\section*{Longitudinal and transverse parts of the dipolar Ornstein--Zernike equation}

The Ornstein--Zernike (OZ) equation of a dipolar fluid couples positions and orientations. When the direct correlation function contains three rotational invariants, the equation reduces at each wavenumber to three independent scalar equations: one for density, one for dipole components along the wavevector and one for components across it. The derivation below obtains these equations, relates them to dipole fluctuations and evaluates them for a model ferrofluid.

\subsection*{1. Premises and conventions}

The fluid is homogeneous and isotropic, with number density $\rho$. Each particle carries a dipole of fixed magnitude along a unit vector $\mathbf s_i$, and all directions of $\mathbf s_i$ are equally probable. Let $\mathbf r=\mathbf r_1-\mathbf r_2$, $r=|\mathbf r|$ and $\hat{\mathbf r}=\mathbf r/r$. The average over the orientation of particle 3 is
\begin{equation}
\langle f\rangle_3=\frac{1}{4\pi}\int f(\mathbf s_3)\,d\Omega_3 .
\end{equation}
The total correlation function $h$ and the direct correlation function $c$ obey the OZ equation
\begin{equation}
h(12)=c(12)+\rho\int d\mathbf r_3\,\langle c_{13}h_{32}\rangle_3 .
\end{equation}
Two particle labels written as a subscript name the pair, so that $h_{12}=h(12)$.

Two angular functions describe the dipolar correlations:
\begin{equation}
\Delta=\mathbf s_1\cdot\mathbf s_2,\qquad
D(\hat{\mathbf r})=3(\mathbf s_1\cdot\hat{\mathbf r})(\mathbf s_2\cdot\hat{\mathbf r})-\mathbf s_1\cdot\mathbf s_2 .
\end{equation}
The structural premise is that the direct correlation function has the form
\begin{equation}
c(12)=c_{000}(r)+c_{110}(r)\Delta+c_{112}(r)D(\hat{\mathbf r}).
\end{equation}
No such form is imposed on $h$; Section 4 derives it.

Both $c$ and $h$ are taken to be square integrable over $\mathbf r$ and over the orientations. The convolution theorem then applies. The Fourier convention is
\begin{equation}
\tilde f(\mathbf k)=\int f(\mathbf r)e^{i\mathbf k\cdot\mathbf r}\,d\mathbf r,
\qquad k=|\mathbf k|>0,\quad \hat{\mathbf k}=\mathbf k/k .
\end{equation}
For a tail proportional to $r^{-3}$, the integral is the limit of integrals over balls centred at $\mathbf r=0$, with the angular integration done first.

\subsection*{2. From position space to wavevector space}

The spatial integral in the OZ equation is a convolution, so its transform is a product:
\begin{equation}
\tilde h(12)=\tilde c(12)+\rho\,\langle\tilde c_{13}\tilde h_{32}\rangle_3 .
\end{equation}
The wavevector is the same in all three functions. The orientation average is the remaining coupling.

The coefficients of $1$ and $\Delta$ do not depend on $\hat{\mathbf r}$. Since the angular integral of $e^{i\mathbf k\cdot\mathbf r}$ is $4\pi j_0(kr)$, with $j_l$ the spherical Bessel function,
\begin{equation}
\tilde c_{000}(k)=4\pi\int_0^\infty r^2j_0(kr)c_{000}(r)\,dr,
\end{equation}
and $\tilde c_{110}$ follows from $c_{110}$ in the same way.

The coefficient of $D$ needs the tensor integral
\begin{equation}
\mathsf T=\int(3\hat{\mathbf r}\hat{\mathbf r}-\mathsf I)
e^{ikr\,\hat{\mathbf k}\cdot\hat{\mathbf r}}\,d\Omega_r .
\end{equation}
It is symmetric, traceless and unchanged by rotations about $\hat{\mathbf k}$. These properties require $\mathsf T=A(3\hat{\mathbf k}\hat{\mathbf k}-\mathsf I)$. Contracting both sides with $\hat{\mathbf k}$ twice and setting $t=\hat{\mathbf k}\cdot\hat{\mathbf r}$ gives
\begin{equation}
A=\pi\int_{-1}^{1}(3t^2-1)e^{ikrt}\,dt=-4\pi j_2(kr).
\end{equation}
The coefficient of $D$ is therefore
\begin{equation}
\tilde c_{112}(k)=-4\pi\int_0^\infty r^2j_2(kr)c_{112}(r)\,dr .
\end{equation}
The minus sign belongs to this coefficient. The transformed direct correlation function is
\begin{equation}
\tilde c(12)=\tilde c_{000}+\tilde c_{110}\Delta+\tilde c_{112}D,
\qquad D\equiv D(\hat{\mathbf k}).
\end{equation}
From here on, $D$ refers to the direction $\hat{\mathbf k}$.

\subsection*{3. Angular convolutions}

Define the angular convolution of two functions by
\begin{equation}
(A*B)(12)=\langle A_{13}B_{32}\rangle_3 .
\end{equation}
By isotropy, the average of the tensor $\mathbf s_3\mathbf s_3$ is a multiple of $\mathsf I$. Its trace is $\mathbf s_3\cdot\mathbf s_3=1$, so
\begin{equation}
\langle\mathbf s_3\mathbf s_3\rangle_3=\frac{1}{3}\mathsf I .
\end{equation}
Write $\Delta=\mathbf s_1\cdot\mathsf I\cdot\mathbf s_2$ and $D=\mathbf s_1\cdot\mathsf K\cdot\mathbf s_2$, where $\mathsf K=3\hat{\mathbf k}\hat{\mathbf k}-\mathsf I$. For two matrices $\mathsf P$ and $\mathsf Q$,
\begin{equation}
\langle(\mathbf s_1\cdot\mathsf P\cdot\mathbf s_3)
(\mathbf s_3\cdot\mathsf Q\cdot\mathbf s_2)\rangle_3
=\frac{1}{3}\,\mathbf s_1\cdot\mathsf P\mathsf Q\cdot\mathbf s_2 .
\end{equation}
An angular convolution is therefore a matrix product divided by 3. The product needed for $D*D$ is
\begin{equation}
\mathsf K^2=9\hat{\mathbf k}\hat{\mathbf k}-6\hat{\mathbf k}\hat{\mathbf k}+\mathsf I
=3\hat{\mathbf k}\hat{\mathbf k}+\mathsf I=\mathsf K+2\mathsf I .
\end{equation}
The three results are
\begin{equation}
\Delta*\Delta=\frac{\Delta}{3},\qquad
\Delta*D=D*\Delta=\frac{D}{3},\qquad
D*D=\frac{D+2\Delta}{3}.
\end{equation}
The constant function satisfies $1*1=1$. Its convolutions with $\Delta$ and $D$ vanish because $\langle\mathbf s_3\rangle_3=0$. The set $(1,\Delta,D)$ is closed under angular convolution, and the constant does not mix with the other two functions.

\subsection*{4. Why $h$ has the same angular form}

Let $\mathcal C$ act on a function of orientation by
\begin{equation}
(\mathcal C f)(\mathbf s_1)=\langle\tilde c(13)f(\mathbf s_3)\rangle_3 .
\end{equation}
Let $\mathbf e$ be a unit vector perpendicular to $\hat{\mathbf k}$. Since $\mathsf K\hat{\mathbf k}=2\hat{\mathbf k}$ and $\mathsf K\mathbf e=-\mathbf e$, the second moment of $\mathbf s_3$ gives
\begin{align}
\mathcal C\,1&=\tilde c_{000},\\
\mathcal C(\mathbf s\cdot\hat{\mathbf k})
&=\frac{\tilde c_{110}+2\tilde c_{112}}{3}\,\mathbf s\cdot\hat{\mathbf k},\\
\mathcal C(\mathbf s\cdot\mathbf e)
&=\frac{\tilde c_{110}-\tilde c_{112}}{3}\,\mathbf s\cdot\mathbf e .
\end{align}
There are two independent directions $\mathbf e$. Functions orthogonal to the constant and to the three components of $\mathbf s$ are mapped to zero. This is the full spectrum of $\mathcal C$.

Assume that none of its eigenvalues equals $1/\rho$. Then $1-\rho\mathcal C$ is invertible, and the OZ equation has one solution for $\tilde h$ at this wavevector. If a function of the form
\begin{equation}
\tilde h(12)=\tilde h_{000}+\tilde h_{110}\Delta+\tilde h_{112}D
\end{equation}
satisfies the equation, it is that solution. The next section constructs it.

\subsection*{5. Coupled coefficients and their separation}

Insert the two expansions into the OZ equation and use the convolution table. The functions $1$, $\Delta$ and $D$ are linearly independent, so their coefficients can be matched. The constant gives
\begin{equation}
\tilde h_{000}=\tilde c_{000}+\rho\,\tilde c_{000}\tilde h_{000}.
\end{equation}
The coefficients of $\Delta$ and $D$ give
\begin{align}
\tilde h_{110}&=\tilde c_{110}+\frac{\rho}{3}
\left(\tilde c_{110}\tilde h_{110}+2\tilde c_{112}\tilde h_{112}\right),\\
\tilde h_{112}&=\tilde c_{112}+\frac{\rho}{3}
\left(\tilde c_{110}\tilde h_{112}+\tilde c_{112}\tilde h_{110}
+\tilde c_{112}\tilde h_{112}\right).
\end{align}
These two equations are coupled. The eigenvalues of $\mathsf K$ found in Section 4 supply the combinations that separate them:
\begin{align}
\tilde h_L&=\tilde h_{110}+2\tilde h_{112}, &
\tilde h_T&=\tilde h_{110}-\tilde h_{112},\\
\tilde c_L&=\tilde c_{110}+2\tilde c_{112}, &
\tilde c_T&=\tilde c_{110}-\tilde c_{112}.
\end{align}

For the longitudinal combination, add twice the second coupled equation to the first. The products in the brackets combine as
\begin{equation}
\tilde c_{110}\tilde h_{110}+2\tilde c_{110}\tilde h_{112}
+2\tilde c_{112}\tilde h_{110}+4\tilde c_{112}\tilde h_{112}
=\tilde c_L\tilde h_L .
\end{equation}
For the transverse combination, subtract the second equation from the first. The products become
\begin{equation}
\tilde c_{110}\tilde h_{110}-\tilde c_{110}\tilde h_{112}
-\tilde c_{112}\tilde h_{110}+\tilde c_{112}\tilde h_{112}
=\tilde c_T\tilde h_T .
\end{equation}
Hence, for $a=L$ and $a=T$ separately,
\begin{equation}
\tilde h_a=\tilde c_a+\frac{\rho}{3}\tilde c_a\tilde h_a .
\end{equation}
To obtain the product form, expand
\begin{equation}
\left(1+\frac{\rho}{3}\tilde h_a\right)
\left(1-\frac{\rho}{3}\tilde c_a\right)
=1+\frac{\rho}{3}\left(\tilde h_a-\tilde c_a
-\frac{\rho}{3}\tilde c_a\tilde h_a\right).
\end{equation}
The last bracket vanishes by the scalar equation. The decoupled result is
\begin{equation}
\boxed{\left(1+\frac{\rho}{3}\tilde h_a(k)\right)
\left(1-\frac{\rho}{3}\tilde c_a(k)\right)=1,\qquad a=L,T.}
\end{equation}
The invertibility condition makes each second factor nonzero, so both $\tilde h_L$ and $\tilde h_T$ exist. The original coefficients follow from
\begin{equation}
\tilde h_{110}=\frac{\tilde h_L+2\tilde h_T}{3},\qquad
\tilde h_{112}=\frac{\tilde h_L-\tilde h_T}{3}.
\end{equation}
The scalar equation for $\tilde h_{000}$ is solved likewise. This completes the construction required in Section 4.

\subsection*{6. Meaning of the two factors}

For $N$ particles in a large volume, define the longitudinal dipole sum
\begin{equation}
A_L(\mathbf k)=\sum_{i=1}^{N}(\mathbf s_i\cdot\hat{\mathbf k})
e^{i\mathbf k\cdot\mathbf r_i}.
\end{equation}
In its mean square, the terms with equal particle indexes contribute $N/3$. The terms with different indexes contain the pair distribution $1+h$. Its constant part vanishes on orientation averaging. For the remaining part, the second moment is used once for each particle:
\begin{equation}
\left\langle(\mathbf s_1\cdot\hat{\mathbf k})(\mathbf s_2\cdot\hat{\mathbf k})
\tilde h(12)\right\rangle_{\mathbf s_1,\mathbf s_2}=\frac{\tilde h_L}{9}.
\end{equation}
Therefore
\begin{equation}
\langle|A_L|^2\rangle=\frac N3+N\rho\frac{\tilde h_L}{9}
=\frac N3S_L,\qquad
S_L=1+\frac{\rho}{3}\tilde h_L .
\end{equation}
Replacing $\hat{\mathbf k}$ in the scalar products by $\mathbf e$ gives the transverse factor $S_T=1+\rho\tilde h_T/3$. With the boxed result,
\begin{equation}
S_a(k)=\frac{1}{1-\rho\tilde c_a(k)/3}.
\end{equation}
The value $S_a=1$ belongs to uncorrelated dipole directions.

\subsection*{7. Illustration: dipolar hard-sphere model of a magnetite ferrofluid}

Each model particle is a hard sphere of diameter $\sigma$ with a central magnetic dipole $m$. The carrier liquid is a continuum of permeability $\mu_0$. Outside contact, the pair energy is
\begin{equation}
u(12)=-\frac{\mu_0m^2}{4\pi r^3}D(\hat{\mathbf r}).
\end{equation}
The model direct correlation function is the Mayer function $e^{-u/k_BT}-1$, linearised in the dipolar energy outside contact:
\begin{equation}
c(12)=
\begin{cases}
-1, & r<\sigma,\\
\lambda(\sigma/r)^3D(\hat{\mathbf r}), & r>\sigma,
\end{cases}
\qquad
\lambda=\frac{\mu_0m^2}{4\pi k_BT\sigma^3}.
\end{equation}
This is the closure premise of the illustration. It has the required angular form, with $c_{110}=0$.

Set $x=k\sigma$ and $b(x)=j_1(x)/x$. The identity $b'(x)=-j_2(x)/x$ and the limit $b\to0$ at large $x$ give
\begin{equation}
\tilde c_{112}=-4\pi\lambda\sigma^3\int_x^\infty\frac{j_2(s)}{s}\,ds
=-4\pi\lambda\sigma^3b(x).
\end{equation}
With $y=4\pi\rho\lambda\sigma^3/9$, the two factors become
\begin{equation}
S_L=\frac{1}{1+6y\,b(x)},\qquad
S_T=\frac{1}{1-3y\,b(x)} .
\end{equation}
Since $b\to1/3$ as $x\to0$, their long-wavelength limits are $1/(1+2y)$ and $1/(1-y)$.

The invertibility condition can be checked for all wavenumbers. Integration by parts confirms that
\begin{equation}
b(x)=\frac12\int_0^1(1-t^2)\cos(xt)\,dt,
\end{equation}
so $|b|\le1/3$. The dipolar denominators are positive if $y<1/2$. For the constant part, $\tilde c_{000}=-4\pi\sigma^3b(x)$, so $1-\rho\tilde c_{000}\ge1-4\pi\rho\sigma^3/3$. With the hard-sphere volume fraction $\varphi=\pi\rho\sigma^3/6$, this lower bound is $1-8\varphi$, which is positive if $\varphi<1/8$.

The temperature is 300 K and the volume fraction is 0.1. The model assumes a magnetic core diameter of 10 nm, a hard-sphere diameter of 14 nm and a core magnetic polarisation $J$ of 0.5 T. For a uniformly magnetised core of diameter $d$, the moment is $m=\pi Jd^3/(6\mu_0)$, which equals 2.25 × 10⁴ Bohr magnetons. The resulting parameters are $\lambda=$ 0.382 and $y=$ 0.102. Both sufficient conditions for invertibility are met.

The table gives the factors in the long-wavelength limit and at three wavenumbers.

\begin{center}
\begin{tabular}{ccc}
\hline
$k\sigma$ & $S_L$ & $S_T$\\
\hline
$\to0$ & 0.831 & 1.11\\
1 & 0.845 & 1.10\\
2 & 0.883 & 1.07\\
4 & 0.983 & 1.01\\
\hline
\end{tabular}
\end{center}

At each listed wavenumber, $b$ is positive. Dipolar correlations therefore reduce the longitudinal fluctuations below the uncorrelated value and raise the transverse fluctuations above it.

The plot below shows $S_L$ and $S_T$ as functions of $k\sigma$, with the volume fraction fixed at 0.1 and $\lambda$ at 0.382. The separation of the two factors is largest at long wavelengths and closes at $k\sigma=$ 4.49, where $b$ first changes sign and both factors equal 1. Beyond this point their order reverses, and both oscillate weakly about the uncorrelated value.

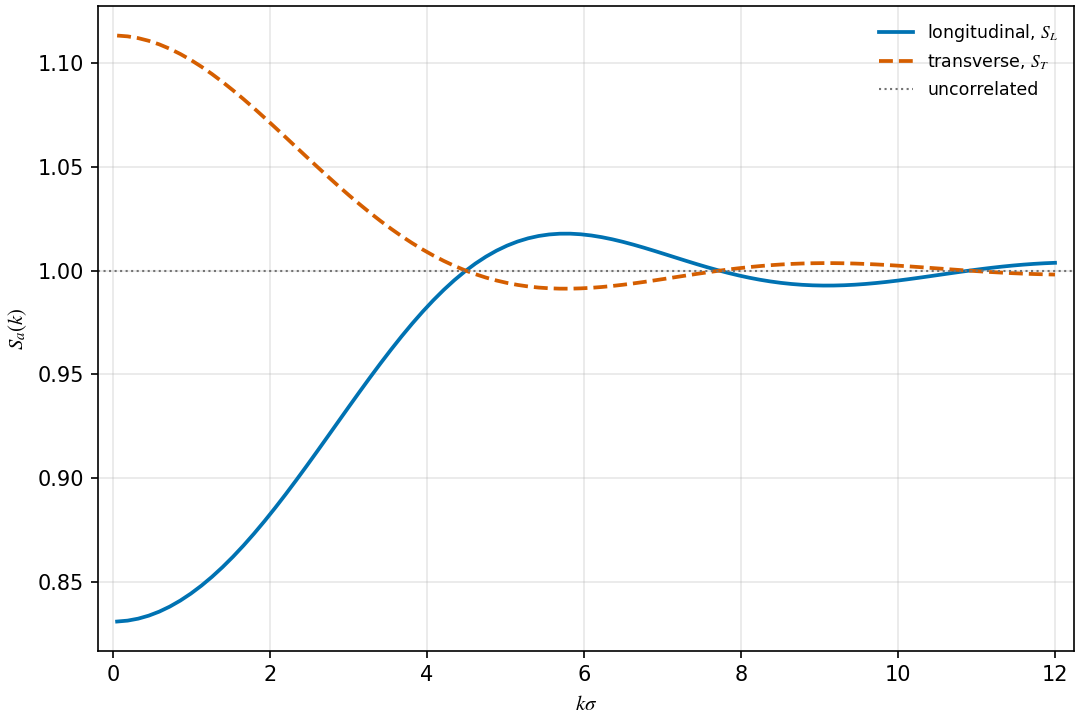

The original coefficients show how the two channels recombine. In the long-wavelength limit,
\begin{equation}
\frac{\rho}{3}\tilde h_{110}=\frac{2y^2}{(1+2y)(1-y)},\qquad
\frac{\rho}{3}\tilde h_{112}=-\frac{y}{(1+2y)(1-y)} .
\end{equation}
Their values are 0.0192 and −0.0942. The first is nonzero although $c_{110}=0$: the convolution $D*D$ contains $\Delta$, so dipolar correlations passed through a third particle create a scalar-product correlation between the first two.